\section*{The p-type Schottky barrier from a supercell}

The p-type barrier of a metal--semiconductor contact is the energy
\begin{equation}\label{eq:def}
\phi_p=E_F-E_v ,
\end{equation}
where $E_F$ is the Fermi level of the contact and $E_v$ is the valence-band maximum of the semiconductor just beyond the interface region. All energies are electron energies, units are SI, and $e>0$ is the elementary charge. The electrons obey an effective one-electron Hamiltonian,
\begin{equation}\label{eq:ham}
H=\frac{p^2}{2m_e}+V(\mathbf r)+W,\qquad \nabla^2V=\frac{e\rho}{\varepsilon_0}.
\end{equation}
Here $V$ is $-e$ times the electrostatic potential, and $\rho$ is the charge density of the valence electrons and ion cores. The cores count as point charges unless stated otherwise. The term $W$ holds the short-range core potentials, exchange and correlation; we assume that it is fixed by the nearby atoms and electron density.

The interface is normal to $z$ and laterally periodic, with cell area $A$. The labels $M$ and $S$ denote metal and semiconductor, and $X$ stands for either. We take $E_F$ to lie in the gap and leave out the charge of dopants and free carriers in the semiconductor. A region is called \emph{bulk-like} if its ion positions, electron density and $W$ are those of the infinite crystal at the same strain.

\subsection*{Problem 1. What a bulk calculation determines}

Solve Poisson's equation for an infinite neutral crystal with periodic $V$. Find energies that do not depend on the constant left open.

\textbf{Solution.} Expand $V$ and $\rho$ in plane waves $e^{i\mathbf G\cdot\mathbf r}$, with $\mathbf G$ a reciprocal lattice vector. Equation~\eqref{eq:ham} becomes
\begin{equation}\label{eq:fourier}
-G^2V_{\mathbf G}=\frac{e\rho_{\mathbf G}}{\varepsilon_0}.
\end{equation}

\begin{quote}\textbf{Predict.} What does this equation say about the cell average of $V$?\end{quote}

It leaves the average free. The average is the coefficient with $\mathbf G=0$, and for that coefficient Eq.~\eqref{eq:fourier} reads $0=0$ in a neutral crystal. Call the average $V_M$ in the metal and $V_S$ in the semiconductor.

Add a constant $C$ to $V$. From $H\psi=E\psi$ follows $(H+C)\psi=(E+C)\psi$, so the wave functions stay the same and all eigenvalues rise by $C$. The occupations depend on $E-E_F$, so keeping the electron number fixed raises $E_F$ by $C$ too. The density and $W$ are then unchanged, and the shifted solution is again self-consistent. Since the average of $V$ also rises by $C$, the \emph{bulk terms}
\begin{equation}\label{eq:bulk}
B_M=(E_F-V_M)_{\rm bulk},\qquad B_S=(E_v-V_S)_{\rm bulk}
\end{equation}
are independent of $C$. Subtracting $E_v$ of one bulk calculation from $E_F$ of another does not give the barrier, because that difference contains two unrelated constants.

\subsection*{Problem 2. Removing the atomic oscillations}

Let $V_{\rm pl}(z)$ be the average of $V$ over the area $A$ at height $z$. In the two bulk crystals it has periods $d_M$ and $d_S$. Construct one smoothing operation that removes both oscillations and keeps the mean values.

\textbf{Solution.} Average a single wave over a window of length $d$:
\begin{equation}\label{eq:window}
\frac1d\int_{z-d/2}^{z+d/2}e^{ikz'}\,dz'=\frac{\sin(kd/2)}{kd/2}\,e^{ikz}.
\end{equation}
The factor equals 1 at $k=0$ and vanishes at $k=2\pi m/d$ for every nonzero integer $m$. The window therefore replaces a function of period $d$ by its mean.

\begin{quote}\textbf{Predict.} A window of length $d_M$ flattens the metal side. How can the semiconductor side be flattened without spoiling this?\end{quote}

Apply a second window of length $d_S$, which leaves a constant unchanged. The resulting \emph{macroscopic average} is
\begin{equation}\label{eq:macro}
\bar V(z)=\frac1{d_Md_S}\int_{-d_M/2}^{d_M/2}\!du\int_{-d_S/2}^{d_S/2}\!du'\;V_{\rm pl}(z+u+u').
\end{equation}
By Eq.~\eqref{eq:window} it multiplies each Fourier component by
\begin{equation}\label{eq:filter}
F(k)=\frac{\sin(kd_M/2)}{kd_M/2}\,\frac{\sin(kd_S/2)}{kd_S/2},
\end{equation}
which vanishes at all harmonics of both periods. The double window spans a length $d_M+d_S$. Wherever it lies within a region in which $V_{\rm pl}$ has one of the two periods, $\bar V$ is a constant equal to the local cell average. We call such a stretch a \emph{plateau}.

Averaging commutes with differentiation, and the lateral derivatives average to zero over the periodic area $A$. Hence
\begin{equation}\label{eq:poisson}
\frac{d^2\bar V}{dz^2}=\frac{e\bar\rho}{\varepsilon_0},
\end{equation}
where $\bar\rho$ is averaged in the same way. If the double window lies in a bulk-like region, $\bar\rho=0$, because a bulk cell is neutral.

\subsection*{Problem 3. The potential step as a dipole}

Put the metal on the left. Let $z_1$ lie on its plateau, of height $V_M$, and $z_2>z_1$ on the semiconductor plateau, of height $V_S$. Express the step $\Delta=V_M-V_S$ through $\bar\rho$.

\textbf{Solution.} The slope $\bar V'$ vanishes at both points. Integrating Eq.~\eqref{eq:poisson} once shows that the charge between them is zero.

\begin{quote}\textbf{Predict.} If electrons move from the semiconductor to the metal, does $\Delta$ rise or fall?\end{quote}

Multiply Eq.~\eqref{eq:poisson} by $z$ and integrate by parts:
\begin{equation}
\int_{z_1}^{z_2}z\,\bar V''\,dz=\Big[z\bar V'-\bar V\Big]_{z_1}^{z_2}=V_M-V_S .
\end{equation}
Therefore
\begin{equation}\label{eq:dipole}
\Delta=\frac{e}{\varepsilon_0}\int_{z_1}^{z_2}z\,\bar\rho(z)\,dz .
\end{equation}
The integral is the dipole moment per area, and it is independent of the origin because the total charge is zero.

Now move $q$ electrons per area $A$ from a layer on the semiconductor side to a layer whose centre lies a distance $b$ to its left. This adds the charge $+eq/A$ per area on the right and $-eq/A$ on the left, with dipole moment $eqb/A$ per area. The symmetric windows move neither centre of charge, so the step changes by
\begin{equation}\label{eq:transfer}
\Delta_q=\frac{e^2qb}{\varepsilon_0A}.
\end{equation}
The step rises: the transfer raises the electron potential energy of the side that gains electrons relative to the other side.

\subsection*{Problem 4. Closing the cell}

A supercell of length $L$ holds one metal slab and one semiconductor slab and is repeated periodically, so it has two interfaces. Each slab has a bulk-like centre wider than $d_M+d_S$. Find a condition that guarantees a plateau in both slabs.

\textbf{Solution.} At each centre $\bar\rho=0$, so Eq.~\eqref{eq:poisson} makes $\bar V$ linear there.

\begin{quote}\textbf{Predict.} Must the slope be zero?\end{quote}

It need not be. Suppose that $\bar V=V_M$ in the metal, and extrapolate the straight line in the semiconductor to its left and right boundaries, a distance $t$ apart. If the steps found there are $\Delta_1$ and $\Delta_2$, the line runs from $V_M-\Delta_1$ to $V_M-\Delta_2$, since periodicity puts the same metal on both sides. Its slope is
\begin{equation}
\bar V'=\frac{\Delta_1-\Delta_2}{t}.
\end{equation}
Unequal steps thus leave a field in the semiconductor, and $V_S$ then has no single value.

Take instead a cell whose planar-averaged charge is even about the metal centre $z=0$. The periodic solution $\bar V$ is then even too, and
\begin{equation}
\bar V(L/2+u)=\bar V(-L/2-u)=\bar V(L/2-u).
\end{equation}
So $\bar V$ is also even about the semiconductor centre $z=L/2$. Its slope vanishes at both centres, both straight lines are plateaus, and
\begin{equation}\label{eq:step}
\Delta=(V_M-V_S)_{\rm sc}=\bar V(0)-\bar V(L/2),
\end{equation}
where ``sc'' stands for supercell. We use such symmetric cells from here on.

\subsection*{Problem 5. The supercell formula}

Combine the two bulk calculations and the supercell to obtain $\phi_p$.

\textbf{Solution.} In a bulk-like region the supercell and the bulk crystal have the same $\rho$, so the difference of their potential energies obeys Laplace's equation. A component of this difference with lateral wave vector $\kappa\neq0$ varies as $e^{\pm\kappa z}$ and decays away from the interface that produces it. We assume slabs thick enough for these components to be dropped at the centres. The laterally uniform component is linear in $z$, and by Problem 4 its slope is zero. The difference is therefore a constant, and averaging identifies it as
\begin{equation}\label{eq:offset}
C_X=(V_X)_{\rm sc}-(V_X)_{\rm bulk}.
\end{equation}

\begin{quote}\textbf{Predict.} Where do the bulk levels lie on the energy scale of the supercell?\end{quote}

Since $W$ is also the same, the Hamiltonian at the centre of slab $X$ is the bulk Hamiltonian plus $C_X$. By Problem 1 the bands belonging to that region are the bulk bands raised by $C_X$. The metal centre has the bulk electron density, so its bands are filled to the bulk Fermi level plus $C_M$; in equilibrium this is the Fermi level of the whole contact. On the scale of the supercell,
\begin{equation}
E_F=(V_M)_{\rm sc}+B_M,\qquad E_v=(V_S)_{\rm sc}+B_S .
\end{equation}
Both levels now refer to one zero and may be inserted in Eq.~\eqref{eq:def}:
\begin{equation}\label{eq:main}
\boxed{\phi_p=(E_F-V_M)_{\rm bulk}-(E_v-V_S)_{\rm bulk}+(V_M-V_S)_{\rm sc}}
\end{equation}
or, in short, $\phi_p=B_M-B_S+\Delta$. The premises are a common Fermi level, bulk-like and field-free slab centres, and the same $W$ and the same strain in the bulk and supercell calculations.

With the conduction-band minimum at $E_c=E_v+E_g$, where $E_g$ is the gap, the n-type barrier is
\begin{equation}\label{eq:n}
\phi_n=E_c-E_F=E_g-\phi_p .
\end{equation}

\subsection*{Problem 6. Independence of the reference}

Find what happens to Eq.~\eqref{eq:main} when (a) a different constant is added to the Hamiltonian in each of the three calculations, and (b) the Hamiltonians are kept, but the reference levels are redefined as $V_M+c_M$ and $V_S+c_S$, with arbitrary constants $c_M$ and $c_S$.

\textbf{Solution.} (a) By Problem 1, a constant added in either bulk calculation cancels within its own bulk term. A constant added in the supercell raises both plateaus equally and cancels within $\Delta$. Each of the three terms is unchanged.

\begin{quote}\textbf{Predict.} In case (b), are the three terms again unchanged one by one?\end{quote}

They are not, because the references now move while the eigenvalues stay. A consistent redefinition applies to a material wherever it occurs, in its bulk cell and in its slab. It gives
\begin{equation}\label{eq:shift}
B_M'=B_M-c_M,\quad B_S'=B_S-c_S,\quad \Delta'=\Delta+c_M-c_S .
\end{equation}
The constants cancel in the sum:
\begin{equation}\label{eq:invariant}
\phi_p'=(B_M-c_M)-(B_S-c_S)+(\Delta+c_M-c_S)=\phi_p .
\end{equation}
Any level with a fixed distance from the average potential energy of its material can therefore serve as that material's reference.

Two consequences follow from Eq.~\eqref{eq:shift}. First, a suitable $c_M-c_S$ gives the step any chosen value, so a step has no meaning until its reference is stated. Second, combining the new step with the old bulk terms gives
\begin{equation}\label{eq:mixed}
B_M-B_S+\Delta'=\phi_p+c_M-c_S ,
\end{equation}
which is wrong by $c_M-c_S$.

\subsection*{Problem 7. A concrete change of reference}

In the definition of $V$, replace each point core of charge $Ze$ by a spherical Gaussian charge of standard deviation $\sigma$ along each axis. Subtract the resulting change of $V$ from $W$, so that $H$ stays the same. Find $c_M$ and $c_S$.

\textbf{Solution.} A point core contributes $-Ze^2/(4\pi\varepsilon_0r)$ to $V$. For the Gaussian core, Poisson's equation gives the same expression multiplied by $\operatorname{erf}[r/(\sqrt2\sigma)]$. Each core therefore changes $V$ by the short-ranged function
\begin{equation}
\delta V(r)=\frac{Ze^2}{4\pi\varepsilon_0r}\operatorname{erfc}\!\left(\frac{r}{\sqrt2\,\sigma}\right).
\end{equation}

\begin{quote}\textbf{Predict.} If the same $\sigma$ is used for all cores, are $c_M$ and $c_S$ equal?\end{quote}

With $\int_0^\infty x\operatorname{erfc}x\,dx=1/4$, the volume integral for one core is
\begin{equation}
\int_0^\infty4\pi r^2\,\delta V\,dr=\frac{Ze^2}{\varepsilon_0}\,\frac{2\sigma^2}{4}=\frac{Ze^2\sigma^2}{2\varepsilon_0}.
\end{equation}
Sum over the cores of a cell and divide by its volume. If $n_X$ is the sum of the $Z$ per volume, which by neutrality is the mean valence-electron density, then
\begin{equation}\label{eq:c}
c_X=\frac{e^2n_X\sigma^2}{2\varepsilon_0}.
\end{equation}
The two constants differ whenever the densities differ. We take $\sigma$ small enough for the tails of $\delta V$ from the interface regions to be dropped at the slab centres. The plateaus then shift by the same $c_X$ as the bulk averages, and Eq.~\eqref{eq:invariant} applies.

\subsection*{Problem 8. The step in a model of CoSi$_2$/Si(001)}

Represent the contact by a stack of layers normal to the [001] direction of silicon. All the following parameters are assumed, and the results belong to the model, not to the real contact.

The cell area is $A=0.15$~nm$^2$. A silicide layer holds one CoSi$_2$ unit per area $A$, placed in one plane, with core charge number $Z_M=17$; these layers are $d_M=0.26$~nm apart. A silicon layer holds one atom per area $A$, with $Z_S=4$ and spacing $d_S=0.14$~nm. Each layer is neutralised by $Z_X$ electrons per area $A$, spread along $z$ as a Gaussian of standard deviation $s_M=0.06$~nm or $s_S=0.08$~nm. At each interface the outer layers of the two slabs are $b=0.2$~nm apart. The outer silicon layer gives $q=0.05$ electrons per area $A$ to the outer silicide layer, and both keep their Gaussian shapes.

Find $\Delta$ for thick slabs and cores of width $\sigma$, and evaluate it for point cores.

\textbf{Solution.} Poisson's equation is linear, so the neutral layers and the transferred charge can be treated separately. Let $\gamma_s(z)$ be the normalised Gaussian of standard deviation $s$. The planar average of a spherical Gaussian core is $\gamma_\sigma$, so the potential energy $v(z)$ due to one neutral layer obeys
\begin{equation}
v''=\frac{e^2Z_X}{\varepsilon_0A}\,\big[\gamma_\sigma(z)-\gamma_{s_X}(z)\big].
\end{equation}
The layer has neither net charge nor dipole moment, so $v$ can be chosen to vanish far away on both sides.

\begin{quote}\textbf{Predict.} Is there a step between two stacks of such layers when $q=0$?\end{quote}

Two integrations by parts give
\begin{equation}
\int v\,dz=\frac12\int z^2v''\,dz=\frac{e^2Z_X}{2\varepsilon_0A}\,(\sigma^2-s_X^2).
\end{equation}
The mean potential energy of a stack is this integral divided by $d_X$. It differs between the two stacks in general, so a step exists even without transfer. With $n_X=Z_X/(Ad_X)$, and adding Eq.~\eqref{eq:transfer},
\begin{equation}\label{eq:model}
\Delta=\frac{e^2}{2\varepsilon_0}\Big[n_M(\sigma^2-s_M^2)-n_S(\sigma^2-s_S^2)\Big]+\frac{e^2qb}{\varepsilon_0A}.
\end{equation}
The terms in $\sigma^2$ equal $c_M-c_S$ of Eq.~\eqref{eq:c}, as Eq.~\eqref{eq:shift} requires.

The densities are $n_M=436$~nm$^{-3}$ and $n_S=190$~nm$^{-3}$. For $\sigma=0$ the neutral layers contribute $-3.168$~eV and the transfer contributes $1.206$~eV, so $\Delta=-1.962$~eV.

\subsection*{Problem 9. The same step from the periodic cell}

Build a symmetric supercell of the model with an assumed $N_M=7$ silicide layers and $N_S=13$ silicon layers. Evaluate Eq.~\eqref{eq:step} by a Fourier series, for point cores and for an assumed $\sigma=0.04$~nm.

\textbf{Solution.} The cell length is $L=(N_M-1)d_M+(N_S-1)d_S+2b=3.64$~nm. The outer silicide layers lie at $\pm z_M$, with $z_M=(N_M-1)d_M/2$, and the outer silicon layers at $\pm(z_M+b)$. The charge density is even and neutral, so with $k=2\pi m/L$,
\begin{equation}
\rho_{\rm pl}(z)=\frac{2e}{AL}\sum_{m\ge1}Q(k)\cos kz .
\end{equation}
A Gaussian of width $s$ centred at $z_j$ enters $Q$ with the factor $g_s\cos kz_j$, where $g_s=e^{-k^2s^2/2}$. Collecting cores, electrons and transferred charge,
\begin{equation}
\begin{split}
Q={}&Z_M(g_\sigma-g_{s_M})P_M+Z_S(g_\sigma-g_{s_S})P_S\\
&+2q\big[g_{s_S}\cos k(z_M+b)-g_{s_M}\cos kz_M\big].
\end{split}
\end{equation}
Here $P_X$ is the sum of $\cos kz_j$ over the layers of slab $X$. Summing these geometric series about the centres $0$ and $L/2$ gives
\begin{equation}
P_M=\frac{\sin(N_Mkd_M/2)}{\sin(kd_M/2)},\qquad P_S=(-1)^m\frac{\sin(N_Skd_S/2)}{\sin(kd_S/2)},
\end{equation}
with the limit taken where a denominator vanishes. Equations~\eqref{eq:fourier} and~\eqref{eq:filter} then give
\begin{equation}
\bar V(z)=V_0-\frac{2e^2}{\varepsilon_0AL}\sum_{m\ge1}\frac{Q(k)F(k)}{k^2}\cos kz ,
\end{equation}
where $V_0$ is the undetermined average over the supercell.

\begin{quote}\textbf{Predict.} Which terms survive in $\bar V(0)-\bar V(L/2)$?\end{quote}

The constant $V_0$ cancels, and each cosine leaves a factor $1-(-1)^m$, which removes the even $m$:
\begin{equation}\label{eq:series}
\Delta=-\frac{4e^2}{\varepsilon_0AL}\sum_{m\ {\rm odd}}\frac{Q(k)F(k)}{k^2}.
\end{equation}
Since $Q$ is bounded, the terms fall at least as fast as $m^{-4}$. Numerical summation gives $\Delta=-1.962$~eV for point cores and $\Delta'=1.591$~eV for Gaussian cores. The thick-slab formula~\eqref{eq:model} gives $-1.962$~eV and $1.591$~eV, so this cell reproduces the thick-slab steps. The change of reference has reversed the sign of the step.

\subsection*{Problem 10. The barrier of the model contact}

With the point-core reference, take the assumed bulk terms $B_M=8.0$~eV for the silicide and $B_S=5.5$~eV for silicon. For the gap use the compiled value for silicon at 300~K, $E_g=1.12$~eV (Wing 2021). Find $\phi_p$ in both references, then $\phi_n$. Finally, let a different interface bonding change the transfer to an assumed $q=0.06$, with all else fixed.

\textbf{Solution.} For the Gaussian cores, Eq.~\eqref{eq:c} gives $c_M=6.310$~eV and $c_S=2.757$~eV. By Eq.~\eqref{eq:shift} the bulk terms fall by these amounts.

\begin{quote}\textbf{Predict.} The two steps of Problem 9 have opposite signs. How far apart are the two barriers?\end{quote}

They coincide. Inserting the steps from Eq.~\eqref{eq:series} in Eq.~\eqref{eq:main} gives, in eV:
\begin{center}
\begin{tabular}{lrrrr}
\hline
Reference & $B_M$ & $B_S$ & $\Delta$ & $\phi_p$\\
\hline
Point cores & $8.000$ & $5.500$ & $-1.962$ & $0.538$\\
Gaussian cores & $1.690$ & $2.743$ & $1.591$ & $0.538$\\
\hline
\end{tabular}
\end{center}
Equation~\eqref{eq:n} gives $\phi_n=0.582$~eV. Both barriers are positive, so the Fermi level lies in the gap, as assumed at the start. Mixing the bulk terms of the first row with the step of the second would give $4.091$~eV, more than the whole gap; the error is $c_M-c_S=3.553$~eV, in accordance with Eq.~\eqref{eq:mixed}.

The step $\Delta'$ rises with the core width $\sigma$ and changes sign at $\sigma=0.030$~nm, but $B_M'-B_S'$ falls by the same amount, so their sum stays at $\phi_p=0.538$~eV. The figure plots these terms from Eqs.~\eqref{eq:model} and~\eqref{eq:shift}, with $q=0.05$ and all other parameters fixed. The mixed sum, which keeps the point-core bulk terms, agrees with the barrier only at $\sigma=0$, and its error grows as $\sigma^2$.

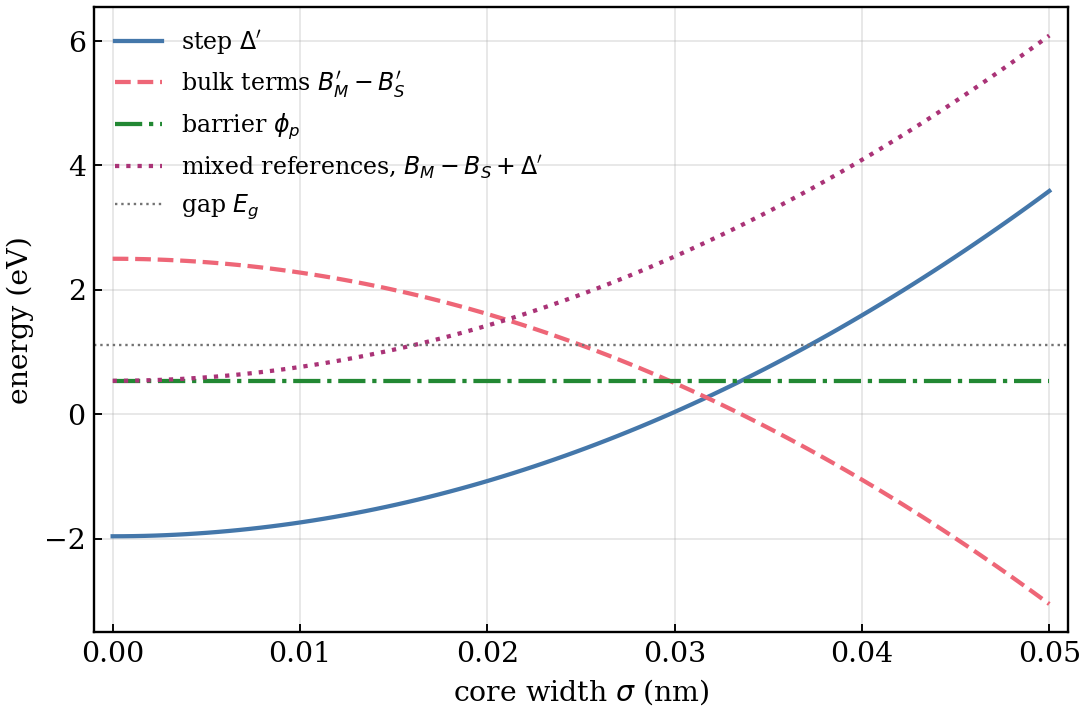

\begin{quote}\textbf{Predict.} Which of the three terms responds to the change of interface bonding?\end{quote}

The step responds, since the bulk terms contain no information on the interface. From Eq.~\eqref{eq:transfer}, a change $\delta q$ shifts the barriers by
\begin{equation}
\delta\phi_p=-\delta\phi_n=\frac{e^2b}{\varepsilon_0A}\,\delta q ,
\end{equation}
which does not contain $\sigma$. Raising $q$ from 0.05 to 0.06 raises $\phi_p$ by $0.241$~eV. The model CoSi$_2$/Si(001) contact then has $\phi_p=0.779$~eV and $\phi_n=0.341$~eV, in either reference.